Dear colleague,

My first calculation below, of the slit narrowing for potassium atoms in your gold-coated grating, is **wrong**: it ignores the wedge angle of the bars. I follow it to its answer and then mend it.

**The model.** The bars have depth $t$ = 150 nm. Each slit has width $s$ = 100 nm at its entrance, $z=0$, and widens downstream, each wall leaning away from the beam axis $z$ by $\beta$ = 10°. An atom at perpendicular distance $l$ from the plane of a wall has potential energy $V=-C_3/l^3$ for $0<z<t$, and zero outside. For the potassium–gold pair I assume $C_3$ = 8 meV nm³, so the results are the model's.

Atoms that strike a bar are lost. The others cross on straight lines parallel to $z$ at constant speed $v$ (the eikonal limit). With the incident wave written $e^{ikz}$, a path entering at distance $x$ from the edge of a bar gains from that wall the phase

$$\varphi(x)=-\frac{1}{\hbar v}\int_0^t V\,dz. \tag{1}$$

The zeroth-order amplitude is proportional to the integral of the transmitted wave across the slit. I treat the two walls as independent, each subtracting from $s$ the complex length

$$\delta=\int_0^\infty\left(1-e^{i\varphi(x)}\right)dx. \tag{2}$$

The amplitude is then proportional to $s-2\delta$. I define the narrowing as $\Delta=2\,\mathrm{Re}\,\delta$ and the zeroth-order phase as $\theta=\arg(s-2\delta)$.

For $\varphi=K/x^n$ with $K>0$ and $n>1$, turning the integration path to $x=re^{-i\pi/(2n)}$ makes $i\varphi=-K/r^n$. The substitution $y=K/r^n$ and an integration by parts give

$$\delta=\Gamma(1-1/n)\,K^{1/n}e^{-i\pi/(2n)}. \tag{3}$$

**The wrong attempt.** Arguing that the wedge angle is small, I put

$$l=x\quad\text{for }0<z<t\qquad\text{(wrong)}. \tag{4}$$

Then $\varphi=A/x^3$ with $A=C_3t/(\hbar v)$, and (3) gives $\delta=\Gamma(2/3)A^{1/3}e^{-i\pi/6}$. Hence

$$\Delta_0=\sqrt3\,\Gamma(2/3)A^{1/3},\qquad \tan\theta_0=\frac{\Gamma(2/3)A^{1/3}}{s-\Delta_0}. \tag{5}$$

The narrowing scales as $v^{-1/3}$, and so does the phase to first order in $A^{1/3}/s$. At $v$ = 1000 m/s the wrong answer is $\Delta_0$ = 28.7 nm and $\theta_0$ = 0.228 rad.

**The symptom.** If (5) described your bars, the combination

$$C_3^{\rm fit}=\frac{\hbar v}{t}\left[\frac{\Delta}{\sqrt3\,\Gamma(2/3)}\right]^3$$

would return the same coefficient at every speed. Feed it the narrowings of the wedged bars, derived below, and it returns 1.46, 1.08 and 0.787 meV nm³ at 500, 1000 and 2000 m/s. The potential contains no speed, so this drift exposes the analysis.

**The faulty line.** It is (4). At depth $z$ the wall has receded sideways by $z\tan\beta$, and projection on its normal gives

$$l=(x+z\tan\beta)\cos\beta. \tag{6}$$

The total recession $b=t\tan\beta$ has to be compared with $A^{1/3}$, the distance at which the phase $A/x^3$ equals one radian. At 1000 m/s, $b$ = 26.4 nm exceeds $A^{1/3}$ = 12.2 nm, so the smallness of $\beta$ does not justify dropping it.

**The mended derivation.** Inserting (6) in (1) gives

$$\varphi(x)=\frac{C_3}{\hbar v\cos^3\beta}\int_0^t\frac{dz}{(x+z\tan\beta)^3}=\frac{A}{\cos^3\beta}\,\frac{x+b/2}{x^2(x+b)^2}. \tag{7}$$

At $x=A^{1/3}$ and 1000 m/s this is 0.218 rad in place of one radian.

In the sector $-\pi/6\le\arg x\le0$, the integrand in (7) has a non-negative imaginary part, so $|e^{i\varphi}|\le1$. The phase is analytic there apart from $x=0$ and falls as $x^{-3}$ at large $|x|$. Cauchy's theorem therefore turns (2) into

$$\delta=e^{-i\pi/6}\int_0^\infty\left[1-\exp\!\left(i\varphi(re^{-i\pi/6})\right)\right]dr, \tag{8}$$

which I integrate numerically.

Two limits have closed forms. For $\beta\to0$ at fixed $t$, (7) becomes $A/x^3$, so (5) is the result for parallel walls. For $t\to\infty$ at fixed $\beta$, it becomes $B/x^2$, and (3) with $n=2$ gives

$$\Delta_\infty=\sqrt{2\pi B},\qquad \tan\theta_\infty=\frac{\Delta_\infty}{s-\Delta_\infty},\qquad B=\frac{C_3}{2\hbar v\sin\beta\cos^2\beta}. \tag{9}$$

The narrowing by a deep wedge thus saturates with depth, whereas (5) grows as $t^{1/3}$. It scales as $v^{-1/2}$, as does the phase to first order in $\sqrt B/s$.

**The size of the error.** The table sets the wrong values from (5) beside the mended values from (7) and (8).

| $v$ (m/s) | $\Delta_0$, wrong (nm) | $\Delta$, mended (nm) | $\theta_0$, wrong (rad) | $\theta$, mended (rad) |
|---|---|---|---|---|
| 500 | 36.1 | 20.5 | 0.315 | 0.215 |
| 1000 | 28.7 | 14.7 | 0.228 | 0.150 |
| 2000 | 22.7 | 10.5 | 0.168 | 0.106 |

Between the lowest and highest speeds the mended narrowing has a mean exponent $p$ = 0.482 in $\Delta\propto v^{-p}$, nearer to 1/2 than to 1/3. At 1000 m/s the deep-wedge formula (9) gives 15.1 nm, against 14.7 nm from the full integral.

The speed $v$ is varied in the plot of the narrowing, with $t$ = 150 nm, $\beta$ = 10° and $C_3$ = 8 meV nm³ held fixed. On logarithmic axes the wrong result (5) and the deep-wedge limit (9) are straight lines of slopes $-1/3$ and $-1/2$. The three mended values from the table lie just below the deep-wedge line and far below the wrong one.

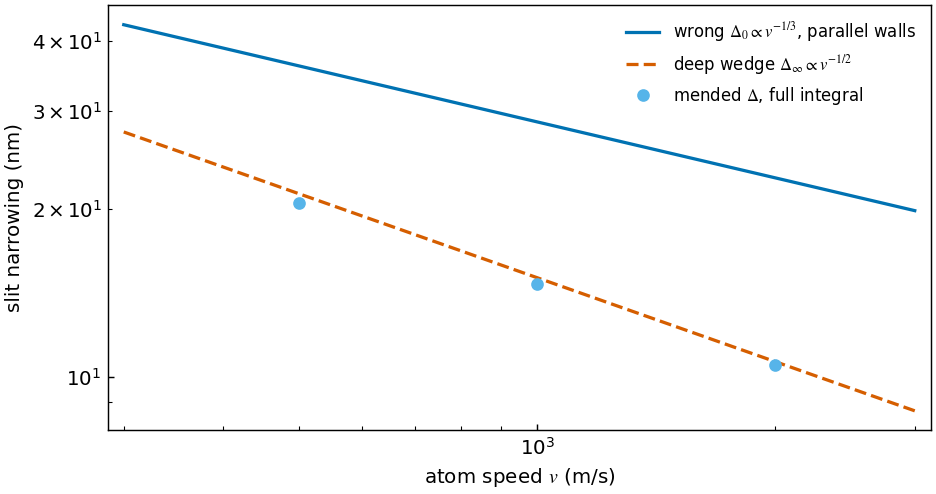

At that speed, ignoring the wedge overstates the narrowing by a factor of 1.95 and the zeroth-order phase by a factor of 1.51. Because $C_3^{\rm fit}$ goes as the cube of the narrowing, reading the mended narrowing with (5) would give you a coefficient too small by a factor of 7.4.